Dear colleague,

When conducting grains fill an insulating matrix up to the percolation threshold, the capacitance and the loss of your samples are tied together by two exponents. I derive here how the static permittivity diverges on both sides of the threshold, how conductivity and permittivity depend on frequency at the threshold, and why the loss angle there is fixed by the exponents. A model film of metallic grains in an insulating oxide serves as the numerical case.

\paragraph{Conventions.}
Let $p$ be the volume fraction of the conducting phase, $p_c$ its threshold value, and $\Delta=p-p_c$. Fields vary as $e^{+i\omega t'}$, where $t'$ is time and $\omega>0$. The letter $t$ is kept for an exponent. The effective complex conductivity is
\begin{equation}
\sigma^*=\sigma'+i\omega\varepsilon_0 e',
\label{def}
\end{equation}
with $\sigma'$ the real conductivity and $e'$ the real relative permittivity. The loss part of the permittivity and the loss angle $\delta$ are defined by
\begin{equation}
e''=\frac{\sigma'}{\omega\varepsilon_0},\qquad
\tan\delta=\frac{e''}{e'}=\frac{\sigma'}{\omega\varepsilon_0 e'} .
\label{loss}
\end{equation}
Conduction that persists at zero frequency is thus included in $e''$. For a plate capacitor of area $S$ and thickness $L$, without edge fields, the admittance is $G+i\omega C=\sigma^*S/L$. Your bridge readings therefore give $\sigma'=GL/S$, $e'=CL/(\varepsilon_0S)$ and $\tan\delta=G/(\omega C)$.

\paragraph{Premises.}
\begin{enumerate}
\item The response is linear and quasi-static, so the electric field is the gradient of a potential. The grains have a real conductivity $\sigma_m$. The matrix is lossless with relative permittivity $e_d$, so its complex conductivity is $i\omega\varepsilon_0e_d$. The composite is isotropic on average.
\item Near the threshold, for a small ratio of the two conductivities, the effective conductivity has a scaling form, stated below, with exponents $s>0$ and $t>0$. I keep this leading form and write an equals sign for it.
\item The scaling functions have power series with real coefficients around zero argument, and their linear coefficients do not vanish.
\item At a fixed nonzero conductivity ratio, the effective conductivity has one nonzero limit as $\Delta\to0$ from either side. This limit is an analytic function of the ratio in the complex plane cut along the negative real axis.
\end{enumerate}

\paragraph{One ratio governs the problem.}
The total current, conduction plus displacement, has no divergence. With $\kappa(\mathbf r)$ equal to $\sigma_m$ in the grains and to $i\omega\varepsilon_0e_d$ in the matrix, the potential $\varphi$ obeys
\begin{equation}
\nabla\cdot\left[\kappa(\mathbf r)\nabla\varphi\right]=0 .
\label{laplace}
\end{equation}
Multiply $\kappa$ everywhere by the same factor $\lambda$. The equation and the fixed voltages on the plates still give the same $\varphi$, while every current is multiplied by $\lambda$. Hence $\sigma^*$ is multiplied by $\lambda$ too. The choice $\lambda=1/\sigma_m$ gives
\begin{equation}
\sigma^*=\sigma_m F(\Delta,h),\qquad
h=\frac{i\omega\varepsilon_0e_d}{\sigma_m}=\frac{i\omega}{\omega_0},\qquad
\omega_0=\frac{\sigma_m}{\varepsilon_0e_d}.
\label{homog}
\end{equation}
The function $F$ does not know whether $h$ came from a capacitor or from a resistor. A positive real $h$ describes a mixture of two ohmic conductors, and I shall use that case to fix signs.

The scaling premise now reads
\begin{equation}
F(\Delta,h)=|\Delta|^{t}\,\Phi_\pm(z),\qquad z=h\,|\Delta|^{-(s+t)},
\label{scaling}
\end{equation}
with $\Phi_+$ for $\Delta>0$ and $\Phi_-$ for $\Delta<0$.

\paragraph{Small argument: signs of the coefficients.}
At $h=0$ the matrix carries no current. Below the threshold no path of grains spans the sample, so $\Phi_-(0)=0$. Above it a spanning path exists, and I take $\Phi_+(0)=A_+>0$, which defines $t$ as the exponent of the direct-current conductivity. The series are
\begin{equation}
\Phi_+(z)=A_++B_+z+\dots,\qquad
\Phi_-(z)=B_-z+C_-z^2+\dots
\label{series}
\end{equation}
For positive real $h$, Rayleigh's monotonicity law says that raising the conductivity of one phase cannot lower the effective conductivity. Since
\begin{equation}
\frac{\partial F}{\partial h}=|\Delta|^{-s}\,\Phi_\pm'(z)\ge0,
\label{mono}
\end{equation}
letting $h\to0$ gives $B_\pm\ge0$. The linear coefficients do not vanish, so $B_\pm>0$.

\paragraph{Static permittivity.}
At real frequency the argument is imaginary:
\begin{equation}
z=iy,\qquad y=\frac{\omega}{\omega_\xi},\qquad
\omega_\xi=\omega_0|\Delta|^{s+t}.
\label{y}
\end{equation}
Comparing imaginary parts in (\ref{def}) and (\ref{scaling}) gives
\begin{equation}
e'=\frac{\sigma_m|\Delta|^t}{\omega\varepsilon_0}\,\mathrm{Im}\,\Phi_\pm(iy)
 =e_d|\Delta|^{-s}\,\frac{\mathrm{Im}\,\Phi_\pm(iy)}{y}.
\label{eprime}
\end{equation}
The second form uses $\sigma_m/(\omega\varepsilon_0)=e_d\,\omega_0/\omega$ and $\omega_0/\omega=|\Delta|^{-(s+t)}/y$. Now hold $\Delta$ fixed and let $\omega\to0$, so that $y\to0$. The constant $A_+$ is real and does not enter the imaginary part. The linear term gives $\mathrm{Im}\,\Phi_\pm=B_\pm y$, and therefore
\begin{equation}
e'(\omega\to0)=B_\pm\,e_d\,|\Delta|^{-s}.
\label{static}
\end{equation}
The static permittivity diverges on both sides with the same exponent $s$, while the amplitudes $B_+$ and $B_-$ may differ. The order of limits matters: frequency goes to zero first, at a fixed distance from the threshold.

\paragraph{Loss at low frequency.}
Below the threshold the linear term is purely imaginary and gives no loss. The quadratic term gives $\mathrm{Re}\,\Phi_-=-C_-y^2$ to leading order. A passive sample has $\sigma'\ge0$, so $C_-\le0$. With $C_-=-|C_-|$ and $C_-\neq0$,
\begin{equation}
e''=|C_-|\,e_d\,|\Delta|^{-s}\,y
 =|C_-|\,e_d\,\frac{\omega}{\omega_0}\,|\Delta|^{-(2s+t)},\qquad
\tan\delta=\frac{|C_-|}{B_-}\,y .
\label{below}
\end{equation}
Since $2s+t>s$, the low-frequency loss part diverges with a larger exponent than the permittivity. Above the threshold the constant term dominates the real part, and
\begin{equation}
\sigma'=A_+\sigma_m\Delta^t,\qquad
\tan\delta=\frac{A_+}{B_+}\,\frac1y .
\label{above}
\end{equation}
As $\omega\to0$ the loss angle thus tends to zero below the threshold and to $\pi/2$ above it.

\paragraph{At the threshold.}
Take positive real $h$ first. From $z=h|\Delta|^{-(s+t)}$ we have $|\Delta|=(h/z)^{1/(s+t)}$. Inserting this into (\ref{scaling}) gives
\begin{equation}
F=h^{u}\,z^{-u}\,\Phi_\pm(z),\qquad u=\frac{t}{s+t}.
\label{rewrite}
\end{equation}
At fixed $h$, letting $\Delta\to0$ sends $z$ to infinity. By the fourth premise $F$ has a nonzero limit, the same from both sides. Hence $z^{-u}\Phi_\pm(z)$ tends to a constant $K$ common to both functions. This constant cannot depend on $h$, because $h$ does not occur in $z^{-u}\Phi_\pm(z)$ apart from $z$. It is positive, because a mixture of two ohmic conductors has a positive conductivity. So
\begin{equation}
F(0,h)=K h^{u}\qquad(h>0).
\label{crit}
\end{equation}

Both sides of (\ref{crit}) are analytic in the cut plane and agree on the positive real axis. By the identity theorem they agree throughout the cut plane, with the principal branch of the power. At $h=i\omega/\omega_0$ the factor $i^u=e^{i\pi u/2}$ appears:
\begin{equation}
\sigma^*=K\sigma_m\left(\frac{\omega}{\omega_0}\right)^{u}
\left[\cos\frac{\pi u}{2}+i\sin\frac{\pi u}{2}\right].
\label{sigmacrit}
\end{equation}
The real part gives $\sigma'\propto\omega^u$. Dividing the imaginary part by $\omega\varepsilon_0$, with $\sigma_m/\varepsilon_0=e_d\omega_0$, gives
\begin{equation}
e'=K e_d\,\sin\frac{\pi u}{2}\left(\frac{\omega}{\omega_0}\right)^{u-1}.
\label{ecrit}
\end{equation}
Since $0<u<1$, the permittivity at the threshold grows without bound as the frequency falls. The ratio of the two parts is
\begin{equation}
\tan\delta=\cot\frac{\pi u}{2},\qquad
\delta_c=\frac{\pi}{2}(1-u)=\frac{\pi s}{2(s+t)} .
\label{angle}
\end{equation}
The amplitude $K$, the frequency, $\sigma_m$ and $e_d$ have all cancelled. The critical loss angle depends on $s$ and $t$ alone.

\paragraph{How close is close?}
The variable $y$ tells you which law applies: the static laws follow for $y\ll1$, the threshold laws for $y\gg1$. Define a distance $\Delta_\omega$ by
\begin{equation}
\Delta_\omega=\left(\frac{\omega}{\omega_0}\right)^{1/(s+t)},\qquad
y=\left(\frac{\Delta_\omega}{|\Delta|}\right)^{s+t}.
\label{window}
\end{equation}
At frequency $\omega$ a sample behaves as critical if $|\Delta|\ll\Delta_\omega$. Because $u-1=-s/(s+t)$, equation (\ref{ecrit}) can be written as
\begin{equation}
e'=K\sin\frac{\pi u}{2}\;e_d\,\Delta_\omega^{-s}.
\label{cutoff}
\end{equation}
This is the static law with $|\Delta|$ replaced by $\Delta_\omega$ and with another amplitude. A finite frequency therefore cuts off the divergence at the distance $\Delta_\omega$.

\paragraph{A check where scaling follows from an equation.}
Bruggeman's self-consistent condition for spherical grains of both phases is
\begin{equation}
p\,\frac{1-F}{1+2F}+(1-p)\,\frac{h-F}{h+2F}=0 .
\label{brug}
\end{equation}
Clear the denominators and put $p=\frac13+\Delta$:
\begin{equation}
2F^2-\left[3\Delta+h(1-3\Delta)\right]F-h=0 .
\label{quad}
\end{equation}
For $h>0$ the two roots have the product $-h/2$, so one of them is positive. As $h\to0^+$ this positive solution tends to $F=0$ for $\Delta<0$ and to $F=3\Delta/2$ for $\Delta>0$, so $p_c=\frac13$ and $t=1$. Now set $F=|\Delta|\Phi$ and $h=z\Delta^2$, and divide by $\Delta^2$:
\begin{equation}
2\Phi^2\mp3\Phi-z=|\Delta|(1-3\Delta)\,z\,\Phi .
\label{scaledquad}
\end{equation}
At fixed $z$ the right side vanishes as $\Delta\to0$. The root that is positive for $z>0$ is
\begin{equation}
\Phi_\pm(z)=\frac{\pm3+\sqrt{9+8z}}{4}.
\label{bphi}
\end{equation}
This is the scaling form with $s=t=1$. Its expansion gives $A_+=\frac32$, $B_\pm=\frac13$ and $C_-=-\frac{2}{27}$, with the signs found above. At large $z$ both functions approach $\sqrt{z/2}$, so $u=\frac12$ and $K=1/\sqrt2$. The critical loss angle is then $\pi/4$, as (\ref{angle}) requires.

\paragraph{Numerical illustration.}
Take a model film of metallic grains in an insulating oxide, with the three-dimensional exponents $s=0.73$ and $t=2.0$ as given inputs. I assume a grain conductivity of 1000 S/cm and a matrix permittivity $e_d=4$. The general argument leaves the scaling functions open, so I also assume the simple pair
\begin{equation}
\Phi_+(z)=(1+z)^u,\qquad \Phi_-(z)=z\,(1+z)^{u-1}.
\label{model}
\end{equation}
Expansion at small $z$ gives $A_+=1$, $B_+=u$, $B_-=1$ and $C_-=-(1-u)$. At large $z$ both functions approach $z^u$, so $K=1$.

Write $1+iy=\sqrt{1+y^2}\,e^{i\theta}$ with $\theta=\arctan y$. The phase of $\Phi_+(iy)$ is $u\theta$, and that of $\Phi_-(iy)$ is $\pi/2-(1-u)\theta$. Since $\tan\delta$ is the real part of $\sigma^*$ over its imaginary part, $\delta$ is $\pi/2$ minus the phase:
\begin{equation}
\delta_-=(1-u)\,\theta,\qquad \delta_+=\frac{\pi}{2}-u\,\theta .
\label{angles}
\end{equation}
The permittivities follow from (\ref{eprime}):
\begin{equation}
\begin{array}{l}
e'_-=e_d|\Delta|^{-s}(1+y^2)^{-(1-u)/2}\cos[(1-u)\theta],\\[4pt]
e'_+=e_d|\Delta|^{-s}(1+y^2)^{u/2}\,\sin(u\theta)/y .
\end{array}
\label{eps}
\end{equation}

The exponents give $u=0.733$. Consider a frequency $\omega/2\pi$ of 100 MHz and three films: one at the threshold, and one on each side at the distance $|\Delta|=0.01$. The crossover frequency $\omega_\xi/2\pi$ of the outer two is 1.56 GHz, so $y=0.0642$. The critical window is $\Delta_\omega=0.00366$, smaller than their distance from the threshold. Equations (\ref{eps}), (\ref{angles}), (\ref{ecrit}) and (\ref{angle}) give

\begin{center}
\begin{tabular}{lcc}
Film & $e'$ & $\delta$ (degrees)\\ \hline
below, $\Delta=-0.01$ & 115 & 0.982\\
at the threshold & 220 & 24.1\\
above, $\Delta=+0.01$ & 84.5 & 87.3
\end{tabular}
\end{center}

The static law (\ref{static}) gives 115 for the lower film, which agrees with the full model value to better than one part in a thousand. Of the three films the critical one has the largest permittivity.

The angles also tell you on which side a film lies. For finite $y$ we have $0<\theta<\pi/2$, so (\ref{angles}) gives $\delta_-<\delta_c<\delta_+$. As the frequency rises, $\theta$ rises, so $\delta_-$ climbs towards $\delta_c$ and $\delta_+$ falls towards it. In this model a loss angle below 24.1 degrees therefore marks a film below the threshold, and a larger one marks a film above it.

The approach of $\delta_-$ and $\delta_+$ to $\delta_c$ with rising frequency is plotted from (\ref{angles}) for the two outer films, with $|\Delta|=0.01$ and the exponents, $\sigma_m$ and $e_d$ held at the values above. The two curves stay on opposite sides of $\delta_c$ and close in on it from below and from above. At the crossover frequency $\omega_\xi/2\pi$ of 1.56 GHz each has covered half of the way from its low-frequency limit to $\delta_c$.

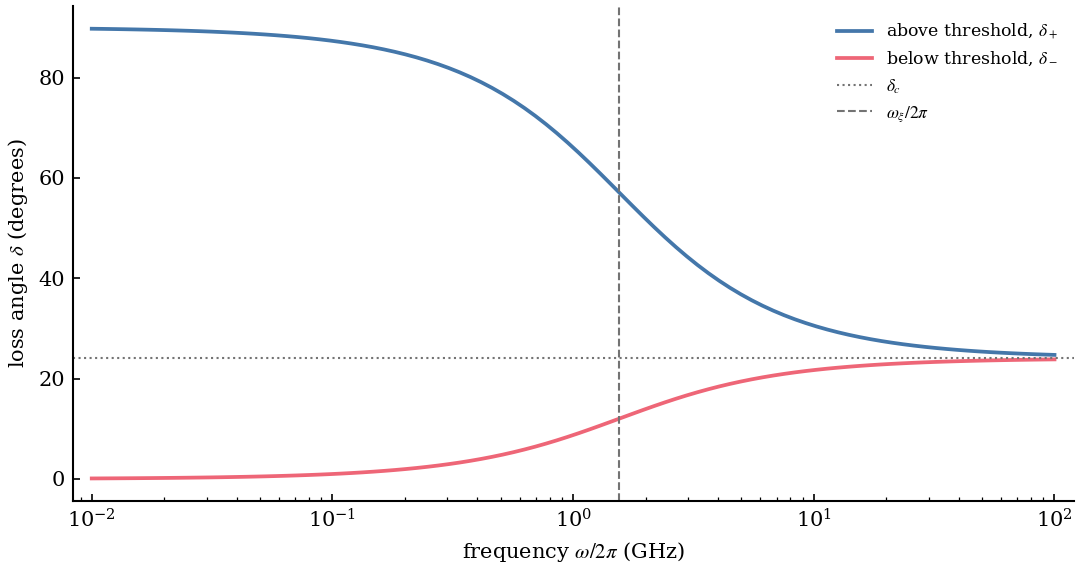

Yours sincerely